# Periodic radical density and ripple in a pulsed discharge

## Premises and conventions

I describe one radical species in a discharge whose power is switched on and off periodically. I derive the peak, the minimum, the time average and the ripple of its density from four premises.

1. **Uniform density.** The radicals occupy a fixed volume $V$ with a spatially uniform number density $n(t)$.
2. **Rectangular production.** The modulation has period $T$, frequency $f=1/T$ and duty $D$, with $0<D<1$. Period number $j=0,1,2,\dots$ begins at $t=jT$. During its first part, of length $DT$ (the on phase), radicals are produced at a constant rate $G>0$ per unit volume. During the remaining time $(1-D)T$ (the off phase) none are produced.
3. **Fixed source strength.** The symbol $G$ means the production rate while the pulse is on. It is independent of $n$, and I hold it fixed when I vary $T$ or $D$.
4. **First-order loss.** Each radical is lost with a constant probability per unit time $\nu>0$. This rate is the same in both phases and is independent of $n$, $T$ and $D$.

Let $s(t)$ equal 1 in the on phases and 0 in the off phases. The number of radicals, $nV$, gains $GVs(t)$ and loses $\nu nV$ per unit time. Dividing by the fixed volume gives the balance

$$\frac{dn}{dt}=G\,s(t)-\nu n. \tag{1}$$

The source is bounded, so its integral over a shrinking interval around a switching time tends to zero. The density is therefore continuous at the switching times, while its slope jumps by $G$ at switch-on and by $-G$ at switch-off.

I use the abbreviations

$$n_s=\frac{G}{\nu},\qquad x=\nu T,\qquad a=e^{-Dx},\qquad b=e^{-(1-D)x}. \tag{2}$$

Here $n_s$ is the steady density with the source left on, found by setting $s=1$ and $dn/dt=0$ in (1). The number $x$ is the period in units of the radical lifetime $1/\nu$. The factors $a$ and $b$ lie between 0 and 1, and their product is $ab=e^{-x}$.

## A loss rate that meets premise 4

To connect $\nu$ with a chamber, I take two loss channels, the walls and the pump. For the walls I assume that the radicals, of mass $m$, arrive with a Maxwellian velocity distribution at a constant gas temperature $T_g$. With $v_z$ the velocity component toward the wall and $k_B$ the Boltzmann constant, the incident flux is

$$\Gamma=n\sqrt{\frac{m}{2\pi k_BT_g}}\int_0^\infty v_z\,e^{-mv_z^2/2k_BT_g}\,dv_z=\frac{n\bar v}{4},\qquad \bar v=\sqrt{\frac{8k_BT_g}{\pi m}}. \tag{3}$$

I let each impact remove the radical with a constant probability $\gamma$, so a wall of area $A$ removes $\gamma\Gamma A$ radicals per unit time. I let the pump remove $nV/\tau_p$ radicals per unit time, where $\tau_p$ is a constant residence time. Adding the two losses and dividing by $nV$ gives

$$\nu=\frac{\gamma\bar v A}{4V}+\frac{1}{\tau_p}. \tag{4}$$

Neither term contains the density or the pulse timing, so this rate satisfies premise 4.

## Solution across one period

I write $n_j=n(jT)$ for the density at the start of period $j$, and $t'=t-jT$ for the time elapsed within that period.

In the on phase, (1) reads $dn/dt'=-\nu(n-n_s)$. Because $n_s$ is constant, the difference $n-n_s$ decays exponentially from its starting value:

$$n=n_s-(n_s-n_j)\,e^{-\nu t'},\qquad 0\le t'\le DT. \tag{5}$$

At $t'=DT$ the exponential equals $a$. The density at the end of the pulse, which I call $p_j$, is thus

$$p_j=n_s(1-a)+a\,n_j. \tag{6}$$

In the off phase, (1) reads $dn/dt'=-\nu n$. Continuity makes $p_j$ the starting value, so

$$n=p_j\,e^{-\nu(t'-DT)},\qquad DT\le t'\le T. \tag{7}$$

At $t'=T$ this exponential equals $b$, and continuity identifies the result with the start of the next period: $n_{j+1}=b\,p_j$. Inserting (6) gives the map from one period to the next,

$$n_{j+1}=ab\,n_j+b(1-a)\,n_s. \tag{8}$$

## The periodic state

The density within a period is fixed by its starting value through (5) and (7). A solution therefore has period $T$ if and only if $n_{j+1}=n_j$. I call this common value $n_*$. Equation (8) becomes $(1-ab)\,n_*=b(1-a)\,n_s$, and since $ab<1$ it has the single solution

$$n_*=n_s\,\frac{b(1-a)}{1-ab}.$$

From (6), the corresponding density at the end of the pulse is

$$p_*=n_s(1-a)\left[1+\frac{ab}{1-ab}\right]=n_s\,\frac{1-a}{1-ab}.$$

Next I show that these two values are the extremes of the waveform. From $0<ab<a<1$ I get $0<1-a<1-ab$, so $0<p_*<n_s$. Since $n_*=b\,p_*$, the ordering is $0<n_*<p_*<n_s$. The slope of (5) is $\nu(n_s-n_*)e^{-\nu t'}$, which is positive throughout the on phase. The slope of (7) is $-\nu n$, which is negative throughout the off phase. The maximum is thus $p_*$, reached at switch-off, and the minimum is $n_*$, reached at switch-on. Restoring the original variables,

$$\boxed{\,n_{\max}=\frac{G}{\nu}\,\frac{1-e^{-\nu DT}}{1-e^{-\nu T}},\qquad n_{\min}=n_{\max}\,e^{-\nu(1-D)T}\,} \tag{9}$$

I denote the periodic waveform by $n_p(t)$. It consists of (5) with $n_j=n_{\min}$, followed by (7) with $p_j=n_{\max}$.

The linearity of (1) gives me a second route to the peak. By (6), a single pulse fired into an empty chamber leaves the density $n_s(1-a)$ at its end. After $j$ further periods this contribution has decayed by the factor $e^{-jx}$. At the end of a pulse in an infinitely long train, the contributions of that pulse and all earlier ones add up to

$$n_s(1-a)\sum_{j=0}^{\infty}e^{-jx}=n_s\,\frac{1-a}{1-e^{-x}},$$

which is the peak in (9). The numerator is therefore the yield of one pulse, and the denominator accounts for the radicals surviving from earlier pulses.

## Approach to the periodic state

Let $n(t)$ be any solution of (1), with initial value $n_0$. Both $n$ and $n_p$ are driven by the same source, so the source cancels in the equation for their difference: $d(n-n_p)/dt=-\nu(n-n_p)$. This holds in both phases, and the difference is continuous. With $n_p(0)=n_{\min}$ I obtain

$$n(t)=n_p(t)+(n_0-n_{\min})\,e^{-\nu t}. \tag{10}$$

Every initial condition thus relaxes to the same periodic state, with the time constant $1/\nu$.

For an initially empty chamber, $n_0=0$, the relative deviation is $|n-n_p|/n_p=(n_{\min}/n_p)\,e^{-\nu t}$. Since $n_p\ge n_{\min}$, it is at most $e^{-\nu t}$. The density is consequently within a chosen fraction $\varepsilon$ of the periodic waveform at all times after

$$t_\varepsilon=\frac{1}{\nu}\ln\frac{1}{\varepsilon}, \tag{11}$$

whatever the period and the duty.

## The mean density

I define the mean as $\bar n=T^{-1}\int_0^T n_p\,dt$ and integrate (1) over one period of the periodic state. The left side gives $n_p(T)-n_p(0)=0$. The source acts for a time $DT$, so the right side gives $GDT-\nu T\bar n$. The period cancels, leaving

$$\boxed{\,\bar n=\frac{DG}{\nu}\,} \tag{12}$$

Under premises 1 to 4 the mean is the same at every frequency. It equals the steady density that a continuous source of strength $DG$ would sustain. Premise 4 allowed me to take one constant $\nu$ outside the integral over both phases, and premise 3 keeps the frequency out of $G$.

To confirm (12) from the waveform, I integrate the two phases separately. Let $\Delta n=n_{\max}-n_{\min}$. Equation (6) gives $\Delta n=(n_s-n_{\min})(1-a)$, and (9) gives $\Delta n=n_{\max}(1-b)$. The integrals of (5) and (7) are then

$$I_{\rm on}=n_sDT-\frac{(n_s-n_{\min})(1-a)}{\nu}=n_sDT-\frac{\Delta n}{\nu},$$

$$I_{\rm off}=\frac{n_{\max}(1-b)}{\nu}=\frac{\Delta n}{\nu}. \tag{13}$$

Their sum is $n_sDT$, in agreement with (12). The amount by which the on-phase integral falls short of $n_sDT$ is supplied by the decaying density of the off phase.

## The ripple

I call $\Delta n$ the absolute ripple and define the relative ripple as the peak-to-peak swing divided by the mean, $r=\Delta n/\bar n$. From $\Delta n=n_{\max}(1-b)$ and (9),

$$\Delta n=n_s\,\frac{(1-a)(1-b)}{1-ab}.$$

I apply $1-e^{-2z}=2e^{-z}\sinh z$ to each of the three factors. The exponential prefactors cancel because $Dx/2+(1-D)x/2=x/2$, and I am left with

$$\Delta n=2n_s\,\frac{\sinh(Dx/2)\,\sinh\big((1-D)x/2\big)}{\sinh(x/2)}. \tag{14}$$

The addition theorem for the hyperbolic sine gives $\sinh(y+z)/(\sinh y\,\sinh z)=\coth y+\coth z$. Using it in (14) and dividing by $\bar n=Dn_s$, I find

$$\boxed{\,r=\frac{2/D}{\coth(Dx/2)+\coth\big((1-D)x/2\big)}\,} \tag{15}$$

The production rate has dropped out, so the relative ripple is a function of the duty and of $x=\nu/f$.

### Dependence on frequency

For $z>0$, $\coth z$ decreases strictly from infinity to 1. At fixed duty the denominator of (15) therefore decreases strictly with $x$, from infinity to 2. The relative ripple rises strictly from 0 to $1/D$ as $x$ goes from 0 to infinity, and so it falls whenever the frequency is raised.

In the slow limit, $x\to\infty$, both $a$ and $b$ tend to zero. Equation (9) then gives $n_{\max}\to G/\nu$ and $n_{\min}\to0$: the density saturates in each pulse and empties in each pause. In the fast limit, $x\to0$, the ripple vanishes. The mean lies between the two extremes, so both of them tend to $DG/\nu$.

### Bounds on the ripple

To bound (15), I use the power series of the hyperbolic functions. Collecting equal powers of $z$ gives

$$z\cosh z-\sinh z=\sum_{k=1}^{\infty}\frac{2k\,z^{2k+1}}{(2k+1)!},$$

$$\left(1+\frac{z^2}{3}\right)\sinh z-z\cosh z=\sum_{k=2}^{\infty}\frac{4k(k-1)}{3}\,\frac{z^{2k+1}}{(2k+1)!}.$$

Every term on the right is positive for $z>0$. Dividing both lines by $z\sinh z$ yields

$$\frac1z<\coth z<\frac1z+\frac z3.$$

I apply this to the two terms in the denominator of (15). The reciprocals of their arguments add up to $2/[D(1-D)x]$, and one third of the sum of their arguments is $x/6$. The denominator thus lies between $2/[D(1-D)x]$ and that value plus $x/6$. Taking reciprocals reverses the inequalities:

$$\frac{(1-D)\,x}{1+D(1-D)\,x^2/12}<r<(1-D)\,x. \tag{16}$$

The ratio of the two bounds tends to 1 as $x\to0$, so for fast pulsing

$$r\simeq(1-D)\,\frac{\nu}{f}.$$

By (16), this estimate exceeds $r$ by a fraction of $r$ smaller than $D(1-D)x^2/12$.

Now I prescribe a largest allowed ripple $r_0$, with $0<r_0<1/D$. Because $r$ rises strictly with $x$, the equation $r=r_0$ has one root $x_0$, and the requirement is met for $f\ge f_0=\nu/x_0$. The upper bound in (16) supplies a sufficient condition in closed form:

$$f\ge f_1=\frac{(1-D)\,\nu}{r_0}. \tag{17}$$

At $f=f_1$ the ripple is below $r_0$, which implies $f_1>f_0$.

### Dependence on duty

With $2\sinh y\,\sinh z=\cosh(y+z)-\cosh(y-z)$, equation (14) becomes

$$\Delta n=n_s\,\frac{\cosh(x/2)-\cosh\big((2D-1)x/2\big)}{\sinh(x/2)}. \tag{18}$$

At fixed $x$ and $G$, this is unchanged when $D$ and $1-D$ are exchanged. It is largest where the second hyperbolic cosine is smallest, at $D=1/2$, and there it equals $n_s\tanh(x/4)$.

The hyperbolic cosine is strictly convex, so (18) is a strictly concave function of $D$ that vanishes at $D=0$. For such a function the chord slope $\Delta n/D$ decreases strictly with $D$, and hence so does $r$. The derivative of (18) at $D=0$ is $n_sx$. The relative ripple therefore falls from $x$ to 0 as the duty goes from 0 to 1.

## Removal of a film by the radicals

I add one premise in order to turn density into a removal rate. A film covers part of the wall and has the same loss probability $\gamma$ as the rest of it. Each radical lost on the film removes a fixed volume $\Omega$ of it, and I keep $A$ and $V$ constant. By (3), the film then recedes at the speed

$$w(t)=\gamma\,\Omega\,\frac{\bar v}{4}\,n(t),\qquad \bar w=\frac{\gamma\,\Omega\,\bar v}{4}\,\frac{DG}{\nu}. \tag{19}$$

The mean speed $\bar w$ in the periodic state follows from (12) and is independent of the frequency.

The share $\phi$ of the removal that takes place with the source off is the ratio of $I_{\rm off}$ to the integral over the whole period. From (13),

$$\phi=\frac{\Delta n/\nu}{\bar n\,T}=\frac{r}{x}. \tag{20}$$

The bounds (16) show that $\phi<1-D$ and that $\phi\to1-D$ for fast pulsing. For slow pulsing, $r<1/D$ gives $\phi<1/(Dx)$, which tends to zero.

For a process that starts from an empty chamber and lasts $K$ whole periods, I integrate (1) from 0 to $KT$. This gives $\nu\int_0^{KT}n\,dt=GDKT-n(KT)$, and (10) supplies $n(KT)=n_{\min}(1-e^{-Kx})$. The removed thickness is then

$$h_K=\bar w\,\big[KT-t_d\,(1-e^{-Kx})\big],\qquad t_d=\frac{n_{\min}}{\nu\,\bar n}. \tag{21}$$

Since $n_{\min}<\bar n$, the build-up of the density costs less than one lifetime $1/\nu$ of process time, at any frequency and duty.

## Numerical illustration: oxygen atoms in a pulsed asher

I apply these results to a model asher in which oxygen atoms, of mass 16 amu, remove a resist film. The chamber is a closed cylinder of radius $R$ and height $L$, so $A/V=2/R+2/L$. All the parameters in the following table are assumed, and the results belong to this model.

| Assumed parameter | Value |
|---|---|
| Radius $R$ | 20 cm |
| Height $L$ | 10 cm |
| Gas temperature $T_g$ | 400 K |
| Loss probability per impact $\gamma$ | 0.01 |
| Residence time $\tau_p$ | 0.2 s |
| Production during the pulse $G$ | 1.0 × 10²² m$^{-3}$ s$^{-1}$ |
| Resist volume removed per atom $\Omega$ | 0.01 nm$^3$ |

I choose a frequency of 50 Hz and a duty of 0.3, so the period is 20 ms and the pulse lasts 6 ms.

**Loss rate.** Equation (3) gives a mean speed of 728 m/s, and the area per unit volume is 30 m$^{-1}$. In (4) the wall contributes 54.6 s$^{-1}$ and the pump 5 s$^{-1}$, so $\nu$ = 59.6 s$^{-1}$. The lifetime of an atom is 16.8 ms, and the density with the source left on would be $n_s$ = 1.68 × 10²⁰ m$^{-3}$.

**Periodic state.** The abbreviations (2) take the values $x$ = 1.19, $a$ = 0.699 and $b$ = 0.434. Equations (9) and (12) then give:

- peak density $n_{\max}$ = 7.25 × 10¹⁹ m$^{-3}$;
- minimum density $n_{\min}$ = 3.15 × 10¹⁹ m$^{-3}$;
- mean density $\bar n$ = 5.04 × 10¹⁹ m$^{-3}$.

The absolute ripple is 4.10 × 10¹⁹ m$^{-3}$. The relative ripple is $r$ = 0.8139, which lies between the bounds 0.8137 and 0.8339 from (16). By (11), a chamber that starts empty is within a fraction 0.01 of the periodic waveform after 77.3 ms.

**Resist removal.** Equation (19) gives a mean removal speed of 0.916 nm/s. By (20), a share of 0.683 of the resist is removed while the source is off. The start-up delay in (21) is $t_d$ = 10.5 ms.

**Choice of frequency.** Keeping the duty and the assumed parameters fixed, I evaluate (9), (15) and (20) at four frequencies. I obtain the mean column separately, by numerical integration of the waveform (5) and (7).

| $f$ (Hz) | $x$ | $n_{\max}/n_s$ | $n_{\min}/n_s$ | $\bar n/n_s$ | $r$ | $\phi$ |
|---|---|---|---|---|---|---|
| 5 | 11.9 | 0.972 | 2.32 × 10⁻⁴ | 0.300 | 3.24 | 0.272 |
| 50 | 1.19 | 0.432 | 0.187 | 0.300 | 0.814 | 0.683 |
| 500 | 0.119 | 0.313 | 0.288 | 0.300 | 0.0834 | 0.700 |
| 5000 | 0.0119 | 0.301 | 0.299 | 0.300 | 0.00834 | 0.700 |

The mean equals $Dn_s$ in every row, while the ripple falls with rising frequency and the off-phase share approaches $1-D$. For a largest allowed ripple of $r_0$ = 0.1, the root of (15) gives $f_0$ = 416.8 Hz, and the sufficient condition (17) gives $f_1$ = 417.0 Hz. Raising the frequency of the model asher from 50 Hz to $f_1$ thus brings the relative ripple of the oxygen-atom density from 0.814 to below 0.1 and leaves the mean removal speed at 0.916 nm/s.

The peak and the minimum close in on a constant mean as the frequency rises, as the plot of (9) and (12) shows for the model asher at $D$ = 0.3 and $\nu$ = 59.6 s$^{-1}$. Well below $f=\nu$ the density swings over nearly the whole range from 0 to $n_s$, while well above it both extremes approach $Dn_s$. From $f_1$ onward the gap between them is less than a fraction 0.1 of the mean.

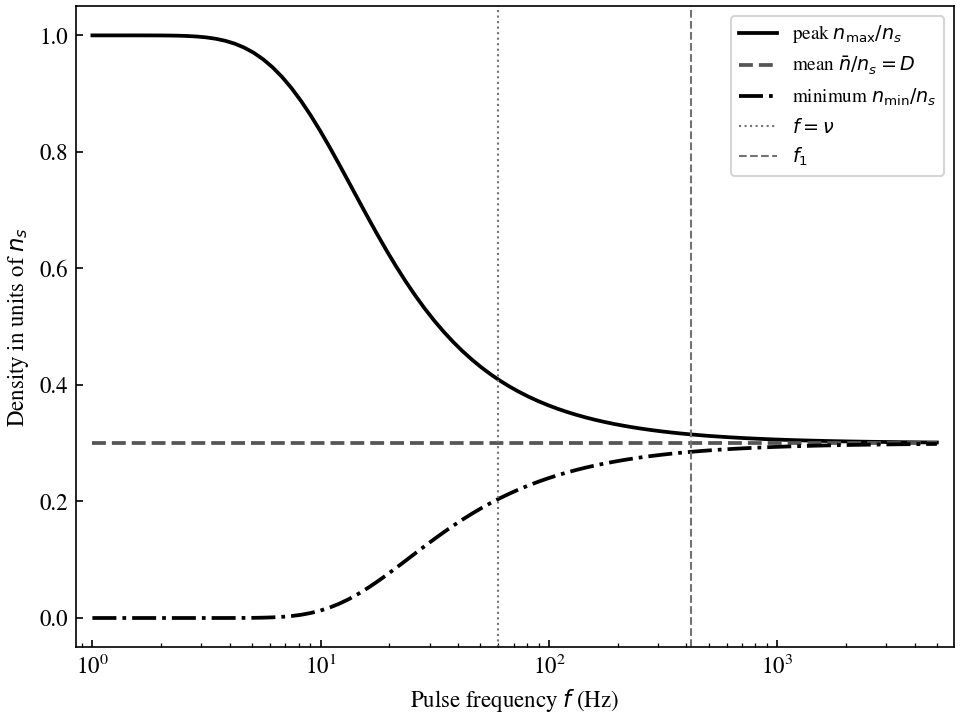

